# Electron densities in a five-channel AlGaN/GaN diode

## Problem

A five-channel AlGaN/GaN power diode is in equilibrium at zero bias. Below the anode metal lie five identical periods, each an AlGaN barrier of thickness $b$ = 20 nm on a GaN layer of thickness $d$ = 30 nm. The fifth GaN layer continues into an undoped, field-free GaN buffer. Each barrier contains a plane of donors with net sheet density $N_D$ = 8 × 10¹² cm⁻², at a distance $s$ = 15 nm above its lower face.

For GaN use two compiled values at 300 K: the band gap $E_g$ = 3.44 eV (Wing 2021) and the static dielectric constant along the c axis, $\varepsilon_c/\varepsilon_0$ = 10.4 (Ioffe Institute). The following parameters are assumed, so the numerical results are those of the model.

| Assumed parameter | Value |
|---|---|
| Polarisation sheet charge, $+q\sigma$ at the lower and $-q\sigma$ at the upper face of a barrier | $\sigma$ = 1.2 × 10¹³ cm⁻² |
| Barrier dielectric constant | $\varepsilon_b/\varepsilon_0$ = 10 |
| Conduction-band offset | $\Delta E_c$ = 0.4 eV |
| Barrier conduction edge at the anode, above the Fermi level | $\Phi_B$ = 1.2 eV |
| Electron mass in the channels | $m^*/m_e$ = 0.2 |

Assume also that the layers are laterally uniform, the donors are fully ionised, there are no holes or traps, and the valence edge of AlGaN lies below that of GaN. Channel $j$ ($j=1,\dots,5$ from the top) is a sheet of zero thickness at the lower face of barrier $j$. It has one spin-degenerate subband, whose bottom $E_j$ is the GaN conduction edge at that plane, filled up to a sharp Fermi level.

**(a)** Show that an inner channel holds $N_D$ electrons per unit area if it has the same Fermi energy $E_F-E_j$ as its two neighbours, whatever the value of $\sigma$.

**(b)** Find the five electron densities $n_j$ of the diode.

**(c)** Repeat the calculation without donors.

**(d)** Check that both stacks are free of holes and that their barriers are free of electrons. Find the value of $\sigma$ above which an undoped periodic stack cannot be hole-free.

## Solution

### Conventions

The coordinate $z$ points down into the stack, $q>0$ is the elementary charge, and the common Fermi level is $E_F=0$. With $F$ the field along $z$ and $\varepsilon$ the local permittivity, define $G=\varepsilon F/q$, a number per unit area. By Gauss's law, $G$ is constant between charged sheets and increases by $\rho$ across a sheet of charge $q\rho$. Within a layer the conduction edge obeys

$$\frac{dE_c}{dz}=qF=\frac{q^2G}{\varepsilon}.$$

### (a) The dopant rule

Let $G_j$ be the value in the GaN just below channel $j$. On the way down to channel $j+1$, $G$ takes three values:

- $G_j$ over the thickness $d$ of GaN;
- $G_j-\sigma$ over the thickness $b-s$ of barrier above the donors;
- $G_j-\sigma+N_D$ over the remaining thickness $s$.

Crossing the next interface and its channel adds $\sigma-n_{j+1}$. The two polarisation charges cancel, leaving

$$n_{j+1}=N_D+G_j-G_{j+1}. \tag{1}$$

The upward and downward band offsets also cancel over one period. Integrating the slope of the conduction edge gives

$$E_{j+1}-E_j=q^2\left[\frac{G_jd}{\varepsilon_c}+\frac{(G_j-\sigma)b+N_Ds}{\varepsilon_b}\right]=q^2\lambda\,(G_j-G^*), \tag{2}$$

where

$$\lambda=\frac{d}{\varepsilon_c}+\frac{b}{\varepsilon_b},\qquad G^*=\frac{\sigma b-N_Ds}{\varepsilon_b\lambda}.$$

Because the dopants are placed identically, $G^*$ is the same in every period. It therefore drops out when (2) is inserted into (1). For a channel with a neighbour on each side,

$$n_j=N_D-\frac{E_{j+1}-2E_j+E_{j-1}}{q^2\lambda}. \tag{3}$$

If the three channels have the same Fermi energy, as in an endless stack whose state repeats from period to period, the last term vanishes:

$$\boxed{n_j=N_D}$$

Neither $\sigma$ nor $s$ appears. They fix the field inside the period through $G_j=G^*$, while the donors fix the electron number. For the given doping the rule yields 8 × 10¹² cm⁻² per inner channel. For $N_D=0$ the inner channels are empty at any $\sigma$ for which the stack stays hole-free.

### (b) The five-channel stack

In a finite stack a common Fermi level does not make the $E_j$ equal, because the outer channels have different surroundings. An occupied channel has

$$n_j=-DE_j,\qquad D=\frac{m^*}{\pi\hbar^2}.$$

Write $\delta_j=n_j-N_D$ and $\eta=1/(q^2\lambda D)$. Equations (2) and (3) become

$$G_j=G^*+\eta\,(\delta_j-\delta_{j+1}),\qquad j=1,\dots,4, \tag{4}$$

$$\delta_j=\eta\,(\delta_{j+1}-2\delta_j+\delta_{j-1}),\qquad j=2,3,4. \tag{5}$$

The trial form $\delta_j\propto r^{j}$ solves (5) if $\eta(1-r)^2=r$. The two roots are reciprocal. Taking $r$ as the one below 1,

$$\delta_j=A\,r^{\,j-1}+B\,r^{\,5-j},\qquad r=\frac{2\eta}{1+2\eta+\sqrt{1+4\eta}}. \tag{6}$$

A departure from the dopant rule thus shrinks by the factor $r$ per period, counted from the end that causes it.

**Lower end.** The buffer has $G_5=0$, so (1) gives $\delta_5=G_4$. With (4),

$$(1+\eta)\,\delta_5-\eta\,\delta_4=G^*.$$

**Upper end.** Define $G_0$ so that $G=G_0-\sigma$ at the top of the first barrier; then (1) also holds for $j=0$. Integrating from the anode to channel 1 gives

$$E_1=\Phi_B-\Delta E_c+\frac{q^2}{\varepsilon_b}\left[(G_0-\sigma)b+N_Ds\right].$$

With $E_1=-n_1/D$ this reads $G_0=G_s-\eta_0n_1$, where

$$G_s=\sigma-\frac{N_Ds}{b}-\frac{\varepsilon_b(\Phi_B-\Delta E_c)}{q^2b},\qquad \eta_0=\frac{\varepsilon_b}{q^2bD}.$$

Then $\delta_1=G_0-G_1$ and (4) give

$$(1+\eta_0+\eta)\,\delta_1-\eta\,\delta_2=S,\qquad S=G_s-G^*-\eta_0N_D.$$

Insert (6) into both end conditions, use $\eta(1-r)=r/(1-r)$, and put $u=\eta_0(1-r)$:

$$B-r^5A=(1-r)G^*,\qquad (1+u)A+r^4(u-r)B=(1-r)S.$$

The solution is

$$A=(1-r)\,\frac{S-r^4(u-r)G^*}{1+u+r^9(u-r)},\qquad B=(1-r)G^*+r^5A. \tag{7}$$

**Numbers.** The quantities that do not depend on doping are

- $D$ = 8.35 × 10¹³ eV⁻¹ cm⁻² and $q^2\lambda$ = 8.84 × 10⁻¹³ eV cm²;
- $\eta$ = 0.0135, $\eta_0$ = 0.0331 and $r$ = 0.0132.

With the donors present,

- $G^*$ = 2.46 × 10¹² cm⁻², $G_s$ = 3.79 × 10¹² cm⁻² and $S$ = 1.07 × 10¹² cm⁻²;
- $A$ = 1.02 × 10¹² cm⁻² and $B$ = 2.42 × 10¹² cm⁻².

| Channel | $n_j$ (cm⁻²) | $n_j-N_D$ (cm⁻²) |
|---|---|---|
| 1 | 9.0208 × 10¹² | 1.02 × 10¹² |
| 2 | 8.0135 × 10¹² | 1.35 × 10¹⁰ |
| 3 | 8.0006 × 10¹² | 5.99 × 10⁸ |
| 4 | 8.0320 × 10¹² | 3.20 × 10¹⁰ |
| 5 | 1.0424 × 10¹³ | 2.42 × 10¹² |

**Each inner channel holds the donor density of one period to within 0.40 %**, and the central one to within 0.0075 %. Summing (1) over the stack gives the total, $5N_D+G_0$ = 4.35 × 10¹³ cm⁻².

### (c) The undoped stack

For $N_D=0$ the same formulas give $G^*$ = 4.91 × 10¹² cm⁻² and $S$ = 4.88 × 10¹² cm⁻². From (7), $A$ = 4.66 × 10¹² cm⁻² and $B$ = 4.85 × 10¹² cm⁻².

| Channel | $n_j$ (cm⁻²) |
|---|---|
| 1 | 4.66 × 10¹² |
| 2 | 6.15 × 10¹⁰ |
| 3 | 1.65 × 10⁹ |
| 4 | 6.39 × 10¹⁰ |
| 5 | 4.85 × 10¹² |

All five densities are positive, as the occupation law used requires. The total is $G_0$ = 9.64 × 10¹² cm⁻², of which **the three inner channels together hold 1.3 %**. By (6), these electrons are the tails of the two end terms, of order $r$ in channels 2 and 4 and $r^2$ in channel 3. They vanish in the limit $D\to\infty$, where all occupied channels have $E_j=0$ and the premise of (a) is met.

The central channel follows the dopant rule $n_3=N_D$ all the way from the undoped stack to the doped one, as the plot of $n_1$, $n_3$ and $n_5$ against $N_D$ shows for fixed $\sigma$ = 1.2 × 10¹³ cm⁻² and $s$ = 15 nm. The two outer channels are well filled even without donors and stay above $N_D$ throughout. Their excess shrinks as the donors reduce $S$ and $G^*$, from 4.66 × 10¹² to 1.02 × 10¹² cm⁻² in the top channel and from 4.85 × 10¹² to 2.42 × 10¹² cm⁻² in the bottom one.

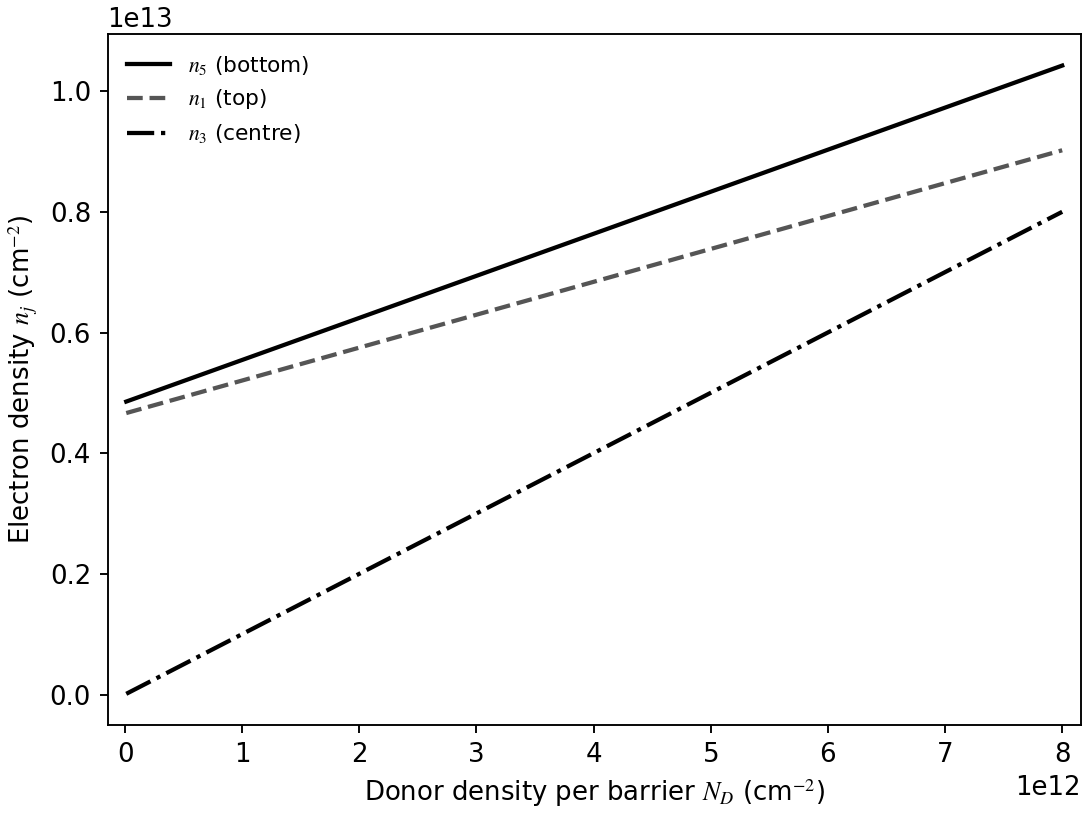

### (d) Check of the premises

In both stacks, (4) gives positive $G_1,\dots,G_4$, and each of $G_0,\dots,G_4$ is smaller than $\sigma-N_D$. The band edges therefore rise through the first four GaN layers and fall through every barrier.

**Barriers.** The conduction edge of a barrier is lowest at its channel, where it equals $\Delta E_c-n_j/D$. The smallest value is 0.275 eV with donors and 0.342 eV without. Both lie above the Fermi level, so the barriers hold no electrons.

**Holes.** At the anode the valence edge lies at least $E_g-\Phi_B+\Delta E_c$ = 2.64 eV below the Fermi level. Its other maxima are at the bottoms of the first four GaN layers:

$$E_{v,j}=E_j+\frac{q^2G_jd}{\varepsilon_c}-E_g.$$

The highest of these lies 2.25 eV below the Fermi level with donors and 0.876 eV below it without. Both stacks are hole-free.

**Limit on the polarisation charge.** In an undoped, hole-free periodic stack the channels are empty, so $E_j\ge0$, and $G_j=G^*=\sigma b/(\varepsilon_b\lambda)$. Hence

$$E_{v,j}\ge\frac{q^2\sigma bd}{\varepsilon_b\varepsilon_c\lambda}-E_g.$$

The right-hand side is positive once $\sigma$ exceeds

$$\sigma_{\max}=\frac{E_g\,\varepsilon_b\varepsilon_c\lambda}{q^2bd}.$$

For the given layers, **$\sigma_{\max}$ = 1.61 × 10¹³ cm⁻²**. Above this value the valence edge would cross the Fermi level, and the hole-free premise cannot hold. With a hole sheet density $p$ in each period, Gauss's law over one period of a periodic stack gives $n-p=N_D$.